\section*{Grain-boundary diffusional creep of a film with a free surface}

\subsection*{1. Geometry, signs, symbols}

A film of thickness $h$ lies on a flat rigid substrate. The depth coordinate $z$ runs from the free surface, $z=0$, to the substrate interface, $z=h$. The grains are square columns of side $d$ that pass through the whole thickness. Their boundaries stand perpendicular to the film plane, with normals along $x$ and $y$.

The film carries an equibiaxial in-plane stress $s$, counted positive in tension. It is defined as force per unit width of film divided by $h$. Further symbols:
\begin{itemize}
\item $w$: width of the boundary layer in which atoms diffuse;
\item $D$: diffusivity of atoms in that layer;
\item $V$: atomic volume;
\item $T$: absolute temperature; $k$: Boltzmann constant;
\item $\sigma(z)$: normal traction on a boundary, positive in tension;
\item $j(z)$: atoms per unit area and time in the boundary layer, positive towards the substrate;
\item $\dot u$: rate at which the two grains beside a boundary move apart;
\item $\dot\varepsilon$: in-plane creep rate, equal along $x$ and $y$.
\end{itemize}

\subsection*{2. Premises}

\begin{enumerate}
\item The grains are rigid, and matter moves by diffusion in the boundaries. All cells of the square array behave alike.
\item The substrate interface is frictionless and stays in flat contact with the grains. It is sealed: no atoms enter or leave through it.
\item The boundaries transmit no shear traction.
\item The free surface is flat and traction-free. Surface transport is fast enough to keep it flat and at one chemical potential $\mu_0$.
\item Atoms at a boundary are in local equilibrium with the adjoining crystal. Each inserted atom adds the volume $V$, while $w$ stays constant.
\item The flux is linear in the gradient of chemical potential, and the atomic density in the layer is $1/V$.
\item The flux is quasi-steady: it adjusts to the current values of $h$, $d$ and $s$.
\item The boundaries are treated as sheets. The lines where they cross add no transport path of their own.
\end{enumerate}

\subsection*{3. Uniform separation}

Flat contact with a flat rigid substrate prevents the grains from tilting. Neighbouring rigid grains therefore separate by a translation parallel to the film plane. The separation rate is the same at every depth:
\begin{equation}
\frac{d\dot u}{dz}=0 .
\label{eq:uniform}
\end{equation}
The centres of neighbouring grains are a distance $d$ apart and recede at the rate $\dot u$, so
\begin{equation}
\dot\varepsilon=\frac{\dot u}{d}.
\label{eq:strain}
\end{equation}

\subsection*{4. Chemical potential and flux}

Insert one atom into a boundary element of area $dA$ under traction $\sigma$. The added volume $V$ moves the two faces apart by $V/dA$. The traction does the work
\begin{equation}
(\sigma\,dA)\,\frac{V}{dA}=\sigma V .
\end{equation}
This work lowers the potential energy of the loads. Rigid grains store no elastic energy, so no further stress term arises:
\begin{equation}
\mu(z)=\mu_0-V\sigma(z).
\label{eq:mu}
\end{equation}

The mobility of an atom is $D/(kT)$ by the Nernst--Einstein relation. Density times mobility times force per atom gives
\begin{equation}
j=-\frac{1}{V}\,\frac{D}{kT}\,\frac{d\mu}{dz}
=\frac{D}{kT}\,\frac{d\sigma}{dz}.
\label{eq:flux}
\end{equation}
Atoms flow towards larger tensile traction.

\subsection*{5. Conservation of atoms}

Take a strip of boundary between $z$ and $z+dz$, of unit length in the film plane. It receives $w\,j(z)$ atoms per unit time and loses $w\,j(z+dz)$. Each atom that stays adds the volume $V$, and the strip gains volume at the rate $\dot u\,dz$. Hence
\begin{equation}
\dot u=-wV\frac{dj}{dz}.
\label{eq:cons}
\end{equation}
Insert \eqref{eq:flux} and abbreviate
\begin{equation}
B=\frac{wDV}{kT}.
\end{equation}
The traction then obeys
\begin{equation}
B\,\frac{d^2\sigma}{dz^2}=-\dot u .
\label{eq:ode}
\end{equation}

This form uses a traction that depends on $z$ alone. It is consistent with the array: under equibiaxial stress the boundaries normal to $x$ and to $y$ have equal tractions at equal depth. Where they meet, the potential is continuous and no lateral flux arises. Section 8 shows that the solution is unique.

\subsection*{6. Boundary conditions and profile}

At the free surface the potential is $\mu_0$, and \eqref{eq:mu} gives
\begin{equation}
\sigma(0)=0 .
\label{eq:bc0}
\end{equation}
At the sealed interface $j(h)=0$, and \eqref{eq:flux} gives
\begin{equation}
\left.\frac{d\sigma}{dz}\right|_{z=h}=0 .
\label{eq:bch}
\end{equation}

Integrate \eqref{eq:ode} once. The right-hand side is constant by \eqref{eq:uniform}, and \eqref{eq:bch} fixes the integration constant:
\begin{equation}
\frac{d\sigma}{dz}=\frac{\dot u}{B}\,(h-z).
\end{equation}
Integrate again and use \eqref{eq:bc0}:
\begin{equation}
\sigma(z)=\frac{\dot u}{B}\left(hz-\frac{z^2}{2}\right).
\label{eq:profile}
\end{equation}

\subsection*{7. Force balance and creep rate}

The free surface carries no traction and the interface no shear. Boundaries parallel to the pulling direction carry no shear either. The in-plane force is therefore passed on unchanged from one boundary to the next. Per unit length of boundary it equals the membrane force:
\begin{equation}
\int_0^h\sigma(z)\,dz=s\,h .
\label{eq:force}
\end{equation}
The two opposite sides of a grain carry the same profile, so the moments of these tractions on the grain also cancel.

With \eqref{eq:profile},
\begin{equation}
s=\frac{\dot u}{Bh}\int_0^h\left(hz-\frac{z^2}{2}\right)dz
=\frac{\dot u}{Bh}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)
=\frac{\dot u\,h^2}{3B}.
\label{eq:mean}
\end{equation}
Solve for the separation rate:
\begin{equation}
\dot u=\frac{3Bs}{h^2}.
\label{eq:udot}
\end{equation}
Division by $d$, as in \eqref{eq:strain}, gives the result:
\begin{equation}
\boxed{\;\dot\varepsilon=\frac{3\,w\,D\,V\,s}{kT\,d\,h^2}\;}
\label{eq:result}
\end{equation}

The traction profile follows by inserting \eqref{eq:udot} in \eqref{eq:profile}:
\begin{equation}
\sigma(z)=3s\left(\frac{z}{h}-\frac{z^2}{2h^2}\right),
\qquad \sigma(h)=\frac{3s}{2}.
\label{eq:profs}
\end{equation}
For $s>0$ the traction rises from zero at the surface to its maximum at the interface, and atoms flow into the boundary. For $s<0$ the traction and the flux change sign: atoms leave the boundary and the film contracts in its plane.

\subsection*{8. Energy balance and uniqueness}

\textbf{Power.} Per unit length of boundary, the loads supply
\begin{equation}
P=\int_0^h\sigma\,\dot u\,dz=s\,h\,\dot u .
\end{equation}
The force on a diffusing atom is $-d\mu/dz=V\,d\sigma/dz$. The dissipated power per unit length of boundary is therefore
\begin{equation}
P_{\rm diss}=\int_0^h wj\,V\frac{d\sigma}{dz}\,dz
=B\int_0^h\left(\frac{d\sigma}{dz}\right)^2dz
=\frac{\dot u^2h^3}{3B}.
\end{equation}
Setting $P=P_{\rm diss}$ and dividing by $\dot u$ returns \eqref{eq:udot}, including its factor 3.

\textbf{Uniqueness.} Suppose two periodic solutions exist for the same $s$. Let $\delta\sigma$ and $\delta\dot u$ be their differences, where $\delta\sigma$ may also vary along the boundaries. One cell contains one facet normal to $x$ and one normal to $y$. Multiply the conservation law on each facet by $\delta\sigma$, integrate by parts and add the facets:
\begin{equation}
\sum_{\rm facets}B\int|\nabla\delta\sigma|^2\,dA
=\sum_{\rm facets}\delta\dot u\int\delta\sigma\,dA=0 .
\end{equation}
The edge terms vanish for these reasons:
\begin{itemize}
\item at the surface, $\delta\sigma=0$;
\item at the interface, the normal flux is zero;
\item at the column edges, the potential is continuous and the atom currents add to zero.
\end{itemize}
The right-hand side vanishes because both solutions carry the same force on each facet. Hence $\delta\sigma$ is constant. It is zero at the surface, so it is zero everywhere, and then $\delta\dot u=0$ too.

\subsection*{9. Consequences}

\textbf{Volume.} Each cell of area $d^2$ owns a boundary length $2d$, which is a length $2/d$ per unit film area. The volume drawn from the surface per unit boundary length and time is $wVj(0)=\dot u h$. The surface therefore recedes according to
\begin{equation}
\frac{dh}{dt}=-\frac{2}{d}\,\dot u\,h=-2\dot\varepsilon h .
\label{eq:thin}
\end{equation}
The three normal strain rates $\dot\varepsilon$, $\dot\varepsilon$ and $-2\dot\varepsilon$ add to zero, so the film volume is conserved.

\textbf{Effect of the seal.} Replace the sealed interface by one held at potential $\mu_0$, and keep the other premises. Then $\sigma(0)=\sigma(h)=0$, and the profile with mean $s$ is
\begin{equation}
\sigma(z)=6s\,\frac{z}{h}\left(1-\frac{z}{h}\right).
\end{equation}
Equation \eqref{eq:ode} now gives $\dot u=12Bs/h^2$. Opening the second face multiplies the creep rate by 4. The seal is thus the origin of the factor 3 in place of 12.

Both traction profiles peak at the same value, $3s/2$, but the sealed film reaches it at the interface and the film with two open faces at mid-depth. The plot shows $\sigma/s$ against $z/h$ for the two cases at the same mean stress $s$. With the second face open, the traction rises more steeply from the free surface and returns to zero at $z=h$.

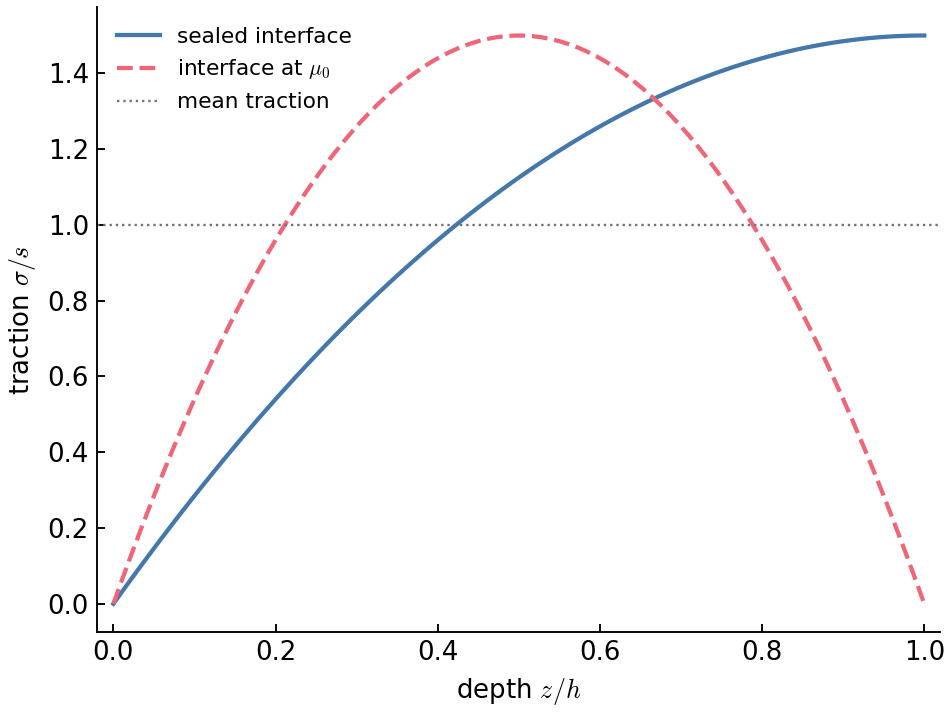

\textbf{Temperature dependence.} Let $D=D_0\exp[-Q/(kT)]$ with constant $D_0$ and $Q$, and hold $w$, $V$, $s$, $d$ and $h$ fixed. Then
\begin{equation}
-\frac{d\ln\dot\varepsilon}{d(1/kT)}=Q-kT .
\end{equation}
The term $-kT$ comes from the factor $1/(kT)$ in \eqref{eq:result}.

\textbf{Finite stretch at constant $s$.} Let $\lambda=d/d_0$, where the index 0 marks values at $t=0$. Volume conservation gives $h=h_0/\lambda^2$. With $D$ and $T$ constant, \eqref{eq:result} becomes
\begin{equation}
\dot\varepsilon=\frac{1}{\lambda}\frac{d\lambda}{dt}
=\dot\varepsilon_0\,\frac{d_0h_0^2}{d\,h^2}
=\dot\varepsilon_0\,\lambda^3 .
\end{equation}
Separate the variables in $d\lambda/dt=\dot\varepsilon_0\lambda^4$ and integrate from $\lambda=1$:
\begin{equation}
\lambda(t)=\left(1-3\dot\varepsilon_0t\right)^{-1/3},
\qquad 3\dot\varepsilon_0t<1 .
\label{eq:stretch}
\end{equation}
In tension the rate grows with time, because thinning shortens the diffusion path.

\subsection*{10. Numerical illustration}

Consider a model of a silver film with $h=$ 500 nm at 150 $^\circ$C, that is, $T=$ 423 K and $kT=$ 36.5 meV. The remaining parameters are assumed, so the results belong to the model:
\begin{itemize}
\item grain size $d=$ 500 nm;
\item boundary width $w=$ 0.5 nm;
\item boundary diffusivity $D=$ 100 nm$^2$/s;
\item atomic volume $V=$ 0.017 nm$^3$;
\item tensile film stress $s=$ 50 MPa.
\end{itemize}

Equation \eqref{eq:result} gives the initial creep rate
\begin{center}
$\dot\varepsilon_0=$ 1.75 × 10⁻⁷ s$^{-1}$,
\end{center}
which corresponds to 1.51 \% per day. By \eqref{eq:strain}, the two grains beside each boundary initially move apart at 7.54 nm per day. By \eqref{eq:thin}, the free surface initially recedes at 15.1 nm per day. The traction at the foot of the boundary is $3s/2=$ 75 MPa.

If $s$ is held constant for one day, \eqref{eq:stretch} gives an in-plane elongation $\lambda-1$ of 1.56 \%, and the thickness falls to $h_0/\lambda^2=$ 485 nm.